# Coefficient equations of multiple spawning in a moving basis

## Premises

I set $\hbar=1$, mark time derivatives with a dot, and take brackets antilinear in the left entry. The electronic states $|I\rangle$ have no explicit time dependence and are orthonormal at every nuclear geometry $R$. I expand the wavefunction in normalised nuclear Gaussians attached to these states:

$$\Psi=\sum_I\sum_k C^I_k(t)\,g^I_k(R,t)\,|I\rangle ,\tag{1}$$

$$g_k=e^{i\gamma_k}\prod_j\Big(\frac{2\alpha_j}{\pi}\Big)^{1/4}\exp\big[-\alpha_j(R_j-q_{kj})^2+ip_{kj}(R_j-q_{kj})\big].\tag{2}$$

The index $j$ runs over nuclear coordinates with masses $M_j$. The width parameters $\alpha_j>0$ are constant and common to all Gaussians. I drop state and coordinate labels where they are not needed. The derivation uses four premises.

1. The centres follow classical trajectories on a potential $V_I$ of their own state, $\dot q_j=p_j/M_j$ and $\dot p_j=-\partial V_I/\partial q_j$. The phases $\gamma_k(t)$ are prescribed smooth real functions.
2. The Hamiltonian $\hat H$ is time independent and Hermitian, and it maps each basis function to a square-integrable function. Its electronic blocks obey $(\hat H^{IJ})^\dagger=\hat H^{JI}$. If the electronic states depend on $R$, the blocks include the derivative couplings.
3. The Gaussians on each state are finite in number and linearly independent at every time considered.
4. The residual $r=i\dot\Psi-\hat H\Psi$ is orthogonal to every basis function $g^I_k|I\rangle$.

I need three kinds of matrix:

$$S^{II}_{kl}=\langle g^I_k|g^I_l\rangle,\qquad D^{II}_{kl}=\langle g^I_k|\dot g^I_l\rangle,\qquad H^{IJ}_{kl}=\langle g^I_k|\hat H^{IJ}|g^J_l\rangle .\tag{3}$$

In $D$ the derivative acts on the right-hand function alone. I reserve $\dot S$ for the full derivative of the overlap matrix.

## Projecting the Schrödinger equation

Both the coefficients and the Gaussians depend on time, so the derivative of (1) has two parts:

$$\dot\Psi=\sum_{I,l}\dot C^I_l\,g^I_l|I\rangle+\chi,\qquad \chi=\sum_{I,l}C^I_l\,\dot g^I_l|I\rangle .\tag{4}$$

I insert (4) into $r$, take the bracket with $g^I_k|I\rangle$, and set it to zero by premise 4. Electronic orthonormality removes the other states from the two time-derivative terms, while the Hamiltonian term keeps them. Collecting the coefficients of state $I$ in a column $C^I$, I get

$$iS^{II}\dot C^I+iD^{II}C^I-\sum_J H^{IJ}C^J=0 .\tag{5}$$

For any nonzero column $v$, the form $v^\dagger S^{II}v=\|\sum_k v_kg^I_k\|^2$ is positive by premise 3, so $S^{II}$ has an inverse. I separate the term $J=I$ and multiply by $-i(S^{II})^{-1}$:

$$\boxed{\dot C^I=-i\,(S^{II})^{-1}\Big[\big(H^{II}-iD^{II}\big)C^I+\sum_{J\ne I}H^{IJ}C^J\Big]}\tag{6}$$

These are the coefficient equations. The trajectories do not depend on the coefficients, so the system is linear, and the initial coefficients fix its solution.

Two consequences follow from premise 4. First, changing $\dot C$ adds to $r$ a vector $w$ in the span of the basis. Since $r$ is orthogonal to that span, $\|r+w\|^2=\|r\|^2+\|w\|^2$, and (6) therefore minimises the residual for the given trajectories. Second, the premise refers to the span and not to the functions chosen to describe it. I may change the phases $\gamma_k$, or recombine the Gaussians of one state by an invertible matrix, without changing $\Psi$.

## Matrix elements

For one coordinate I write $\Delta q=q_k-q_l$ and $\Delta p=p_k-p_l$, and I denote the two means by $\bar q$ and $\bar p$. Apart from the phases $\gamma$, the exponent of $g_k^*g_l$ is

$$-2\alpha(R-\bar q)^2-i\Delta p\,(R-\bar q)-\tfrac12\alpha\Delta q^2+i\bar p\,\Delta q .$$

Completing the square moves the centre to $\bar q-i\Delta p/4\alpha$, and the Gaussian integral gives

$$S_{kl}=e^{i(\gamma_l-\gamma_k)}\prod_j\exp\Big[-\frac{\alpha\Delta q^2}{2}-\frac{\Delta p^2}{8\alpha}+i\bar p\,\Delta q\Big]_j .\tag{7}$$

The same complex centre gives the moments of the displacement $u=R-q_l$:

$$\langle g_k|u|g_l\rangle=\xi S_{kl},\qquad \langle g_k|u^2|g_l\rangle=\Big(\xi^2+\frac1{4\alpha}\Big)S_{kl},\qquad \xi=\frac{\Delta q}{2}-\frac{i\Delta p}{4\alpha}.\tag{8}$$

The chain rule applied to (2) yields

$$\dot g_l=\Big\{i\dot\gamma_l+\sum_j\big[(2\alpha\dot q_l+i\dot p_l)\,u-ip_l\dot q_l\big]_j\Big\}g_l .\tag{9}$$

By (8), $D_{kl}$ is $S_{kl}$ times the curly bracket with each $u$ replaced by its $\xi$. Two spatial derivatives give, for each coordinate,

$$-\frac1{2M}\frac{\partial^2g_l}{\partial R^2}=\frac{2\alpha+p_l^2+4i\alpha p_lu-4\alpha^2u^2}{2M}\,g_l .\tag{10}$$

Equations (8) and (10) supply the kinetic matrix elements, and (8) supplies those of any potential of second degree in the coordinates.

## Norm and populations

The product rule applied to the overlap gives

$$\dot S_{kl}=\langle\dot g_k|g_l\rangle+\langle g_k|\dot g_l\rangle,\qquad\text{that is,}\qquad \dot S=D+D^\dagger .\tag{11}$$

The population of state $I$ is $N_I=C^{I\dagger}S^{II}C^I$, and the squared norm of $\Psi$ is $N=\sum_IN_I$. Differentiating,

$$\dot N_I=2\,\mathrm{Re}\big(C^{I\dagger}S^{II}\dot C^I\big)+C^{I\dagger}\dot S^{II}C^I .$$

From (5), $S^{II}\dot C^I=-D^{II}C^I-i\sum_JH^{IJ}C^J$. The part containing $D$ contributes $-C^{I\dagger}(D^{II}+D^{II\dagger})C^I$, which cancels the last term by (11). The term $J=I$ contributes nothing, because $C^{I\dagger}H^{II}C^I$ is real. Using $\mathrm{Re}(-iz)=\mathrm{Im}\,z$ for the rest, I find

$$\dot N_I=2\sum_{J\ne I}\mathrm{Im}\big(C^{I\dagger}H^{IJ}C^J\big).\tag{12}$$

By premise 2, exchanging $I$ and $J$ conjugates the quantity in brackets. The flows between each pair of states are then equal and opposite, and

$$\dot N=0 .\tag{13}$$

This holds for any basis size allowed by the premises. Had I omitted $D$ from (6), the cancellation would be missing and I would have $\dot N=\sum_IC^{I\dagger}\dot S^{II}C^I$.

## Energy

Let $P$ be the orthogonal projector on the instantaneous span of the basis, and let $Q=1-P$. Premise 4 says $Pr=0$, or $P\dot\Psi=-iP\hat H\Psi$. The first sum in (4) lies in the span, so $Q\dot\Psi=Q\chi$. Adding the two parts,

$$\dot\Psi=-iP\hat H\Psi+Q\chi .\tag{14}$$

I take $N=1$ and $E=\langle\Psi|\hat H|\Psi\rangle$. For a time-independent Hermitian Hamiltonian, $\dot E=2\,\mathrm{Re}\langle\hat H\Psi|\dot\Psi\rangle$. The first term of (14) gives the imaginary number $-i\|P\hat H\Psi\|^2$ and drops out. With $Q=Q^\dagger=Q^2$ and the Cauchy–Schwarz inequality,

$$\dot E=2\,\mathrm{Re}\langle Q\hat H\Psi|Q\chi\rangle,\qquad |\dot E|\le2\,\|Q\hat H\Psi\|\,\|Q\chi\| .\tag{15}$$

The classical equations of premise 1 place no condition on this bracket, so the energy can drift although each trajectory conserves its own classical energy.

For a complete basis $Q=0$ and the drift vanishes. More precisely, consider a sequence of growing bases for which $\|Q\hat H\Psi\|$ tends to zero uniformly on a finite time interval while $\|\chi\|$ stays bounded. By (15) the drift over that interval tends to zero. Completeness is sufficient but not necessary: a basis whose span stays fixed has $Q\chi=0$ and conserves the energy at any size.

Writing $\dot\Psi=-i(\hat H\Psi+r)$ puts the two rates in the same form:

$$\dot N=2\,\mathrm{Im}\langle\Psi|r\rangle,\qquad \dot E=2\,\mathrm{Im}\langle\hat H\Psi|r\rangle .\tag{16}$$

The residual is orthogonal to the span. The span contains $\Psi$ by construction, but it need not contain $\hat H\Psi$. This is why the norm and the energy behave differently.

## Spawning

To spawn is to add a Gaussian $g$ to one state with coefficient zero. The function $\Psi$ is unchanged at that instant, and so are $E$ and every $N_I$. Let $v_k=\langle g_k|g\rangle$ be the overlaps with the Gaussians already on that state. The block determinant formula gives, for the enlarged overlap matrix $S'$,

$$\det S'=(1-v^\dagger S^{-1}v)\det S=\|Qg\|^2\det S ,$$

where $Q$ belongs to the old basis and $g$ includes its electronic factor. Premise 3 thus survives if $Qg\ne0$.

The new residual is the old residual $r$, plus $i\dot C_gg$, plus a vector in the old span. It must be orthogonal to $Qg$, which lies in the new span. Since $Qr=r$, this gives

$$\dot C_g=\frac{i\,\langle g|r\rangle}{\|Qg\|^2}.\tag{17}$$

The new function therefore gains amplitude at a rate set by its overlap with the old residual. Equations (6), (13) and (15) hold between spawning events, and the continuity of $\Psi$ joins the intervals.

## Illustration: repeated passages through a sloped intersection

### The model

For the fulvene setting I use a two-mode model in which an excited packet repeatedly crosses a sloped intersection. All its parameters are assumed, and the results are the model's, not the molecule's. A tuning coordinate $x$ and a coupling coordinate $y$ share one frequency $\omega$. I measure energy in $\hbar\omega$, time in $1/\omega$ and length in the oscillator length. In a diabatic basis,

$$\hat H=-\tfrac12(\partial_x^2+\partial_y^2)+\begin{pmatrix}V_1&\lambda y\\ \lambda y&V_2\end{pmatrix},$$

$$V_1=\tfrac12(x+a)^2+\tfrac12y^2,\qquad V_2=\varepsilon+\tfrac12x^2+\tfrac12y^2 .$$

I assume $a$ = 2, $\varepsilon$ = 5, $\lambda$ = 0.2 and $\hbar\omega$ = 0.2 eV, so one period lasts 20.7 fs. The adiabatic gap is $\sqrt{a^2(x-x_c)^2+4\lambda^2y^2}$, with $x_c=\varepsilon/a-a/2$ = 1.5. It closes linearly at $(x_c,0)$, which is a conical intersection. The slopes along $x$ there are 3.5 and 1.5. They have the same sign, so the intersection is sloped.

The trajectories follow $V_1$ and $V_2$, and I choose $\alpha=\tfrac12$. For each coordinate I define the label $z=q-\mu+ip$, where $\mu$ is the position of the surface's minimum. Hamilton's equations give $z\propto e^{-it}$. From (9) and (10),

$$i\dot g=\Big(p^2-\dot\gamma+\sum_jz_ju_j\Big)g,\qquad \hat H^{II}g=\Big(\tfrac12p^2+V_I(q)+1+\sum_jz_ju_j\Big)g ,$$

with $p^2$ summed over both coordinates. The two agree if $\dot\gamma=\tfrac12p^2-V_I(q)-1$, and I use the solution

$$\gamma=\tfrac12\sum_j(q_j-\mu_j)p_j-(1+V_I^{\min})\,t .$$

With this phase $H^{II}=iD^{II}$, so the first term of (6) vanishes. The matrix $D^{II}$ is then anti-Hermitian, and (11) makes $S^{II}$ constant.

### The basis

The parent $g_0$ starts at rest on state 2, at the minimum of state 1. Along $x$ it has $q_0=-a\cos t$ and $p_0=a\sin t$, and its centre stays at $y=0$. It passes $x_c$ outward at $t_A=\arccos(-x_c/a)$ = 2.42 and inward at $t_B=2\pi-t_A$ = 3.86.

At each passage $n=A,B$ I place children on state 1 with the parent's position and momentum along $x$. A child at rest at $y=0$ would not couple to the parent, because $\lambda y$ is odd. I therefore use a pair $g_{n\pm}$ at $y=\pm y_0$ with $p_y=0$, assuming $y_0$ = 0.5. With $\tau_n=t-t_n$, their trajectories are

$$q_n=q_0+a(\cos\tau_n-1),\qquad p_n=p_0-a\sin\tau_n,\qquad (y,p_y)=\pm y_0(\cos\tau_n,-\sin\tau_n).$$

I trace all four back to $t=0$ and add them there with zero coefficients. Their period is $2\pi$, so the same children meet the parent at every later passage.

By parity, the even combination of each pair couples neither to the parent nor to the odd combinations, and it stays empty. I keep the normalised odd functions

$$\phi_n=\frac{g_{n+}-g_{n-}}{\sqrt{2(1-e^{-y_0^2})}} .$$

For two Gaussians on one surface, (7) gives a factor $\exp(\tfrac12z_k^*z_l-\tfrac14|z_k|^2-\tfrac14|z_l|^2)$ per coordinate. By (8), each coordinate adds $\tfrac12+\tfrac12z_k^*z_l$ to the ratio $H_{kl}/S_{kl}$. At $t=0$ the children have the labels $z_n=a(e^{it_n}-1)$ along $x$ and $\pm y_0e^{it_n}$ along $y$. Summing the four sign combinations, with $\zeta_{mn}=\tfrac12y_0^2e^{i(t_n-t_m)}$, I obtain

$$S^{11}_{mn}=e^{z_m^*z_n/2-|z_m|^2/4-|z_n|^2/4}\,\frac{\sinh\zeta_{mn}}{\sinh(y_0^2/2)},$$

$$H^{11}_{mn}=S^{11}_{mn}\big(1+\tfrac12z_m^*z_n+\zeta_{mn}\coth\zeta_{mn}\big).$$

The two odd functions overlap, with $|S^{11}_{AB}|$ = 0.173. The parent's energy is $E_0=\varepsilon+\tfrac12a^2+1$ = 8.

For the coupling $h_n=\langle\phi_n|\lambda y|g_0\rangle$, the $y$ integral of each pair member is $\pm\tfrac12\lambda y_0e^{-y_0^2/4+i\tau_n}$ by (7) and (8). Multiplying by the $x$ overlap and the normalisation gives

$$h_n=\frac{\lambda y_0}{2\sqrt{\sinh(y_0^2/2)}}\exp\big[-\tfrac12a^2(1-\cos\tau_n)+i\theta_n\big],$$

$$\theta_n=\tfrac12a^2(\sin t_n-2\sin t+\sin\tau_n)-\varepsilon t+\tau_n .$$

The modulus of $h_n$ peaks whenever the parent repeats passage $n$. With $c$ the parent's coefficient and $b=(b_A,b_B)^T$ those of the odd functions, (6) becomes

$$\dot c=-i\,h^\dagger b,\qquad \dot b=-i\,(S^{11})^{-1}h\,c,\qquad c(0)=1,\quad b(0)=0 .\tag{18}$$

The diabatic populations are $N_2=|c|^2$ and $N_1=b^\dagger S^{11}b$. The energy is $E=E_0|c|^2+b^\dagger H^{11}b+2\,\mathrm{Re}(b^\dagger h\,c)$.

When can the parent pass amplitude to its children? I plot $|h_A|$ and $|h_B|$ over two periods for $a$ = 2, $\varepsilon$ = 5, $\lambda$ = 0.2 and $y_0$ = 0.5: each is a pulse that reaches 0.14 $\hbar\omega$ once per period, when the parent repeats that passage. The outward and inward pulses overlap, and at the turning point $t=\pi$ both still have 0.61 of their peak height, so the parent couples to both odd functions at once.

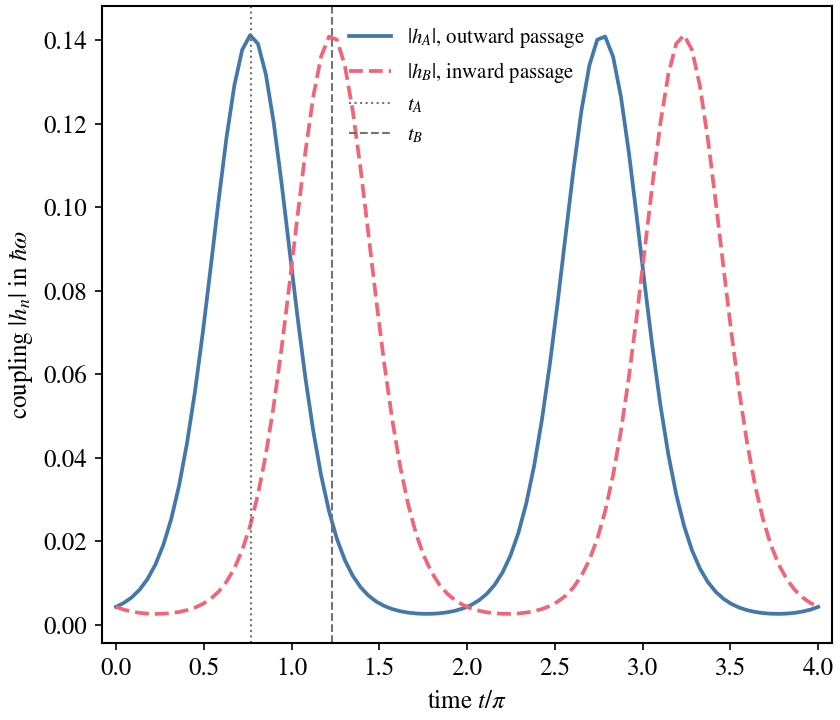

### Propagation and results

I write (18) as $\dot C=G(t)C$ and advance it with the fourth-order Magnus step

$$\exp\Big\{\frac\delta2(G_1+G_2)+\frac{\sqrt3}{12}\delta^2[G_2,G_1]\Big\},$$

where $G_{1,2}=G\big(t+(\tfrac12\mp\tfrac{\sqrt3}{6})\delta\big)$ and $\delta=2\pi/24$. For the constant overlap matrix $S$ of the three functions, $G^\dagger S+SG=0$. Sums and commutators inherit this property, so each step preserves $C^\dagger SC$. Because $\varepsilon$ is an integer, $h$ has period $2\pi$, and I reuse the propagator of the first period. At the times listed, $t/\pi$ counts the passages completed.

| $t/\pi$ | $N_2$ | $N_1$ | $C^\dagger C$ | $(E-E_0)/\hbar\omega$ |
|---|---|---|---|---|
| 1 | 0.968 | 0.032 | 0.999 | 0.010 |
| 2 | 0.928 | 0.072 | 0.992 | 0.023 |
| 3 | 0.830 | 0.170 | 0.984 | 0.054 |
| 4 | 0.733 | 0.267 | 0.971 | 0.084 |
| 5 | 0.594 | 0.406 | 0.958 | 0.130 |
| 6 | 0.470 | 0.530 | 0.942 | 0.166 |

With 16 steps per period in place of 24, the final $N_1$ changes by 4 × 10⁻⁶ and the final energy by 7 × 10⁻⁶ $\hbar\omega$.

The population of state 1 grows from one period to the next while $N_1+N_2$ stays at 1, as (13) requires. The plain sum $C^\dagger C$ departs from 1 because it omits the overlap term $2\,\mathrm{Re}(b_A^*S^{11}_{AB}b_B)$. After six passages the energy has changed by 33 meV, more than ten times the effect of changing the step. This change is the time integral of (15) for the five moving Gaussians.